\section*{How much molten solder stays pinned at the edge of a mask-bounded pad?}

\textbf{Question.} I have molten Sn-Pb on a round Ni-Au pad, 500 $\mu$m in diameter, with solder mask all round it. The drop covers the whole pad and ends at its edge. Young's equation gives me one contact angle for the pad and another for the mask, so I expected one volume that fits. When I draw the forces at the edge, though, a whole range of volumes seems possible. Which of the advancing and receding angles set the smallest and the largest volume? And do I get the same limits from energy as from forces?

\bigskip
\textbf{Answer.} The pad's receding angle sets the smallest volume and the mask's advancing angle sets the largest. Forces and energy give the same two limits.

\subsection*{Model and result}

The pad is the disc of radius $a$ in a plane, and the mask is the rest of that plane, so the mask has no step at the pad edge. The angle $\theta$ is measured through the liquid, between the plane and the liquid surface. Superscripts P and M mean pad and mask; subscripts a and r mean advancing and receding. On a uniform surface the contact line moves outward when $\theta$ exceeds $\theta_{\rm a}$, moves inward when $\theta$ falls below $\theta_{\rm r}$, and rests in between. Gravity is left out, changes are slow, and $0<\theta_{\rm r}^{\rm P}<\theta_{\rm a}^{\rm M}<\pi$.

A drop that already fills the pad stays pinned at its edge for
\begin{equation}
\theta_{\rm r}^{\rm P}<\theta<\theta_{\rm a}^{\rm M},
\label{window}
\end{equation}
and its volume is
\begin{equation}
V(\theta)=\frac{\pi a^3}{3}\,\frac{(1-\cos\theta)^2(2+\cos\theta)}{\sin^3\theta}.
\label{volume}
\end{equation}
Since $V$ grows with $\theta$, as both derivations show, the volume window is
\begin{equation}
V_{\min}=V(\theta_{\rm r}^{\rm P})<V<V(\theta_{\rm a}^{\rm M})=V_{\max}.
\label{limits}
\end{equation}

\subsection*{First derivation: forces}

\textbf{Shape.} Let the drop be axisymmetric, with surface tension $\gamma$ and a uniform excess pressure $p$ over the surrounding gas. Cut it with a horizontal plane. The cut is a circle of radius $r$, and there the liquid surface makes an angle $\varphi$ with the horizontal. This angle runs from 0 at the apex to $\theta$ at the base. On the part above the cut, pressure pushes upward and surface tension pulls downward, so
\begin{equation}
\pi r^2p=2\pi r\gamma\sin\varphi
\quad\Rightarrow\quad
r=R\sin\varphi,\qquad R=\frac{2\gamma}{p}.
\end{equation}
Let $s$ be the arc length along the profile from the apex. Then $dr=\cos\varphi\,ds$, while the relation above gives $dr=R\cos\varphi\,d\varphi$. Hence $ds=R\,d\varphi$, with the point $\varphi=\pi/2$ included by continuity. The profile has constant curvature $1/R$, so the drop is a spherical cap. At the base $r=a$, which fixes $R=a/\sin\theta$.

\textbf{Volume.} The depth $\zeta$ below the apex obeys $d\zeta=\sin\varphi\,ds=R\sin\varphi\,d\varphi$. Adding up discs of area $\pi r^2$ gives
\begin{equation}
V=\int_0^\theta \pi R^2\sin^2\varphi\;R\sin\varphi\,d\varphi
=\frac{\pi R^3}{3}\left(2-3\cos\theta+\cos^3\theta\right).
\end{equation}
The bracket factors into $(1-\cos\theta)^2(2+\cos\theta)$. With $R=a/\sin\theta$ this is equation~\eqref{volume}. The depth increases along the whole profile, so the sum also holds for $\theta>\pi/2$, where the drop bulges beyond its base.

To see how $V$ depends on $\theta$, put $t=\tan(\theta/2)$. Then $(1-\cos\theta)/\sin\theta=t$ and $(2+\cos\theta)/\sin\theta=(3+t^2)/(2t)$, so
\begin{equation}
V=\frac{\pi a^3}{6}\left(3t+t^3\right).
\label{tform}
\end{equation}
This increases with $t$, and $t$ increases with $\theta$ between 0 and $\pi$. Each angle therefore belongs to one volume.

\textbf{Contact line.} Take unit length of line. On surface $i$ the solid pulls it outward with $\sigma_i=\gamma_{\rm SV}^i-\gamma_{\rm SL}^i$, the difference between the solid-vapour and solid-liquid tensions. The liquid surface pulls it inward with $\gamma\cos\theta$; a negative value means an outward pull. Let $k_{\rm M}\ge0$ be the largest force with which the mask resists an advance, and $k_{\rm P}\ge0$ the largest force with which the pad resists a retreat.

On a uniform mask the line advances when $\sigma_{\rm M}-\gamma\cos\theta>k_{\rm M}$. On a uniform pad it retreats when $\gamma\cos\theta-\sigma_{\rm P}>k_{\rm P}$. The two threshold angles therefore satisfy
\begin{equation}
\gamma\cos\theta_{\rm a}^{\rm M}=\sigma_{\rm M}-k_{\rm M},\qquad
\gamma\cos\theta_{\rm r}^{\rm P}=\sigma_{\rm P}+k_{\rm P}.
\label{thresholds}
\end{equation}

At the pad edge an outward step lands on mask and an inward step lands on pad. The outward step must overcome the mask's threshold, and the inward step the pad's. The line stays where it is if neither threshold is passed:
\begin{equation}
\cos\theta_{\rm a}^{\rm M}<\cos\theta<\cos\theta_{\rm r}^{\rm P}.
\end{equation}
The cosine decreases between 0 and $\pi$, so this is the window~\eqref{window}. Inserting its ends in equation~\eqref{volume} gives the limits~\eqref{limits}.

This also settles the puzzle about Young's equation. Set $k_{\rm M}=k_{\rm P}=0$, so that neither surface resists motion. The thresholds~\eqref{thresholds} then become the two Young angles, and the window runs from the pad's Young angle to the mask's. The range comes from the change of surface at the edge, and resistance to motion widens it.

\subsection*{Second derivation: energy}

This route starts afresh and uses neither the pressure balance nor the sum over discs.

\textbf{Shape.} Fix a circular footprint of radius $r$ and a volume $V$. Caps on this footprint take every positive volume as their height grows from zero without bound, so one can be chosen with volume $V$. Complete it to a full sphere with the missing part below the plane. Now replace the cap by any other drop above the plane with the same footprint and volume, and keep the part below. The new body has the sphere's volume, so by the isoperimetric theorem its surface is at least as large as the sphere's. The part below is common to both. Hence the cap has the least free surface.

A cap of height $R(1-\cos\theta)$ on a sphere of radius $R=r/\sin\theta$ has the area
\begin{equation}
A=2\pi R^2(1-\cos\theta)=\frac{2\pi r^2}{1+\cos\theta}.
\label{area}
\end{equation}

\textbf{Change of area.} The first-variation formula for a surface has two parts. Normal displacement changes the area by the sum of the principal curvatures times the volume swept, here $(2/R)\,dV$. Displacement of the rim changes it by the rim length times the displacement along the outward tangent. That tangent has the outward horizontal component $\cos\theta$. The base slides in its own plane and sweeps no volume. Together,
\begin{equation}
dA=\frac{2\sin\theta}{r}\,dV+2\pi r\cos\theta\,dr.
\label{variation}
\end{equation}

\textbf{Volume by scaling.} Enlarge every length by a factor $\lambda$. Then $A(\lambda r,\lambda^3V)=\lambda^2A(r,V)$. Differentiate with respect to $\lambda$ at $\lambda=1$, take the partial derivatives from~\eqref{variation} and halve both sides:
\begin{equation}
A=\pi r^2\cos\theta+\frac{3\sin\theta}{r}\,V.
\end{equation}
Insert the area~\eqref{area} and solve for $V$:
\begin{equation}
V=\frac{\pi r^3}{3\sin\theta}\,\frac{2-\cos\theta-\cos^2\theta}{1+\cos\theta}
=\frac{\pi r^3}{3}\,\frac{(1-\cos\theta)(2+\cos\theta)}{(1+\cos\theta)\sin\theta}.
\end{equation}
Multiplying numerator and denominator by $1-\cos\theta$ turns the denominator into $\sin^3\theta$. For $r=a$ the result is equation~\eqref{volume}.

At fixed $r$, equations~\eqref{area} and~\eqref{variation} also give
\begin{equation}
\frac{dV}{d\theta}=\frac{r}{2\sin\theta}\,\frac{dA}{d\theta}
=\frac{\pi r^3}{(1+\cos\theta)^2}>0,
\label{slope}
\end{equation}
so a larger volume on the same footprint means a larger angle.

\textbf{Cost of moving the rim.} Let $w_{\rm M}$ be the work needed to cover unit area of mask with liquid, and $u_{\rm P}$ the work needed to uncover unit area of pad. Both include the change of interface energy on the solid and whatever is dissipated, and either may be negative. At fixed volume, a small outward step $\delta$ from the pad edge costs
\begin{equation}
2\pi a\,\delta\left(\gamma\cos\theta+w_{\rm M}\right),
\end{equation}
and a small inward step $\delta$ costs
\begin{equation}
2\pi a\,\delta\left(u_{\rm P}-\gamma\cos\theta\right).
\end{equation}
A step with positive cost does not happen by itself. On a uniform mask the outward cost vanishes at the advancing angle, so $w_{\rm M}=-\gamma\cos\theta_{\rm a}^{\rm M}$. On a uniform pad the inward cost vanishes at the receding angle, so $u_{\rm P}=\gamma\cos\theta_{\rm r}^{\rm P}$. Both costs at the edge are positive when
\begin{equation}
\cos\theta_{\rm a}^{\rm M}<\cos\theta<\cos\theta_{\rm r}^{\rm P},
\end{equation}
which is again the window~\eqref{window}. With the slope~\eqref{slope} it gives the volume limits~\eqref{limits}.

\textbf{Larger steps.} The energy route also covers finite moves in which the footprint stays a concentric circle. By scaling, $V/r^3$ depends on $\theta$ alone, and by~\eqref{slope} it increases with $\theta$. At fixed volume a wider footprint therefore has a smaller angle. Moving outward, $\cos\theta$ rises and the outward cost per area stays positive. Moving inward, $\cos\theta$ falls and the inward cost per area stays positive. Inside the window, every such move costs work.

Above $V_{\max}$ the outward cost starts negative and reaches zero when the angle has dropped to $\theta_{\rm a}^{\rm M}$. The rim then rests on the mask at the radius
\begin{equation}
b=a\left(\frac{V}{V_{\max}}\right)^{1/3}.
\label{spill}
\end{equation}
Below $V_{\min}$ the same argument gives a retreat to the radius $a(V/V_{\min})^{1/3}$ on the pad.

\subsection*{Numbers for your pad}

The diameter gives $a=$ 250 $\mu$m. I have no measured contact angles for your solder, so I assume $\theta_{\rm r}^{\rm P}=$ 10$^\circ$, $\theta_{\rm a}^{\rm P}=$ 30$^\circ$ and $\theta_{\rm a}^{\rm M}=$ 130$^\circ$. The volumes below belong to this model, not to Sn-Pb on Ni-Au as such. The height of the cap is $a\tan(\theta/2)$.

\begin{center}
\begin{tabular}{lccc}
State & $\theta$ (degrees) & $V$ (mm$^3$) & Height ($\mu$m)\\
\hline
Lower limit & 10 & 0.00215 & 21.9\\
Pad just filled from inside & 30 & 0.00673 & 67.0\\
Upper limit & 130 & 0.1333 & 536
\end{tabular}
\end{center}

The upper limit is 61.9 times the lower one. This ratio does not depend on the pad radius, because both limits scale as $a^3$.

\textbf{Filling the pad.} The middle row concerns a drop that grows from the centre of the pad. Its rim advances over pad metal at $\theta_{\rm a}^{\rm P}$ and reaches the edge at $V_{\rm fill}=V(\theta_{\rm a}^{\rm P})$. Between $V_{\min}$ and $V_{\rm fill}$ the history matters. A drop that has filled the pad and then lost liquid still reaches the edge, while one that has grown to the same volume from the centre does not.

Volume $V$ is varied in the plot of the rim radius, with $a=$ 250 $\mu$m, $\theta_{\rm r}^{\rm P}=$ 10$^\circ$, $\theta_{\rm a}^{\rm P}=$ 30$^\circ$ and $\theta_{\rm a}^{\rm M}=$ 130$^\circ$ held fixed. The flat stretch is the pinned rim: it begins at $V_{\min}$ for a drop that started from a filled pad, but only at $V_{\rm fill}$ for one grown from the centre. From $V_{\rm fill}$ on the two curves coincide, and above $V_{\max}$ the rim moves out over the mask.

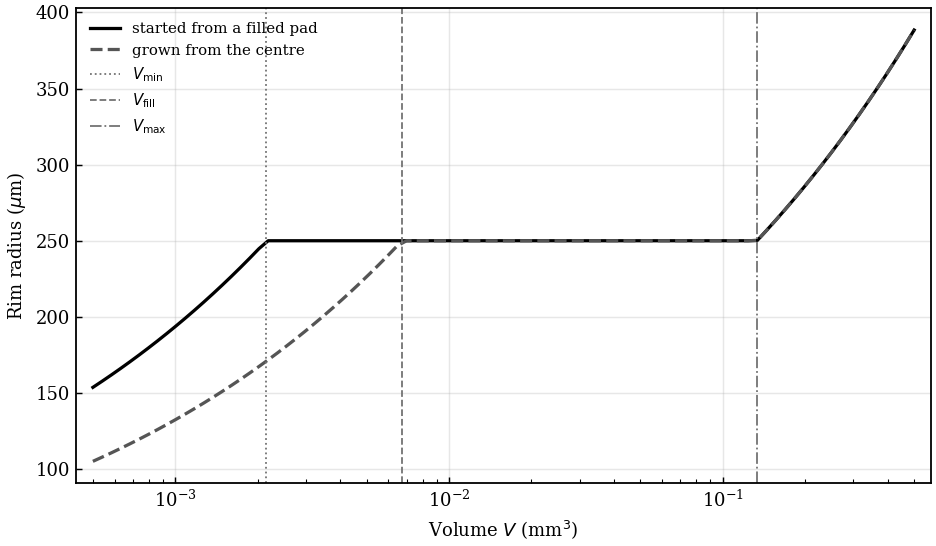

\textbf{Checking a given volume.} Equation~\eqref{tform} can be inverted. Put $t=2\sinh x$ and use $\sinh3x=3\sinh x+4\sinh^3x$. Then $3t+t^3=2\sinh3x$, and
\begin{equation}
\theta=2\arctan\left[2\sinh\left(\frac13\,\mathrm{arsinh}\,\frac{V}{\pi a^3/3}\right)\right].
\end{equation}
For a volume of 0.05 mm$^3$ this gives 105$^\circ$, which lies inside the window. For 0.2 mm$^3$ the volume exceeds the upper limit, and equation~\eqref{spill} puts the rim at a radius of 286 $\mu$m. The solder then covers a ring of mask 36.2 $\mu$m wide.

\textbf{Gravity.} For liquid density $\rho$ and gravitational acceleration $g$, compare the hydrostatic pressure difference over the height of the cap with its capillary pressure $2\gamma/R$:
\begin{equation}
\frac{\rho g R(1-\cos\theta)}{2\gamma/R}=\frac{\rho g a^2}{2\gamma(1+\cos\theta)}.
\end{equation}
The ratio grows with $\theta$, so within the window it stays below its value at the upper limit. With an assumed density of 8500 kg/m$^3$, an assumed surface tension of 0.45 N/m and $g=$ 9.8 m/s$^2$, that value is 0.016. Both derivations set this ratio to zero.

\subsection*{What each route assumes}

Both routes assume a circular pad level with its mask, uniform surfaces with fixed threshold angles, constant volume during each test of the rim, slow changes and no gravity. Both start from a drop that already reaches the pad edge.

The force route further assumes an axisymmetric drop with uniform pressure. It describes the solid by tensions and by a largest resisting force per length of line. It tests whether the rim begins to move.

The energy route assumes a circular footprint but derives the symmetry of the free surface from the isoperimetric theorem. It describes the solid by a fixed work per area covered or uncovered, and it takes the first-variation formula as given. Its statement about larger steps, and with it equation~\eqref{spill}, assumes that the footprint remains a circle centred on the pad.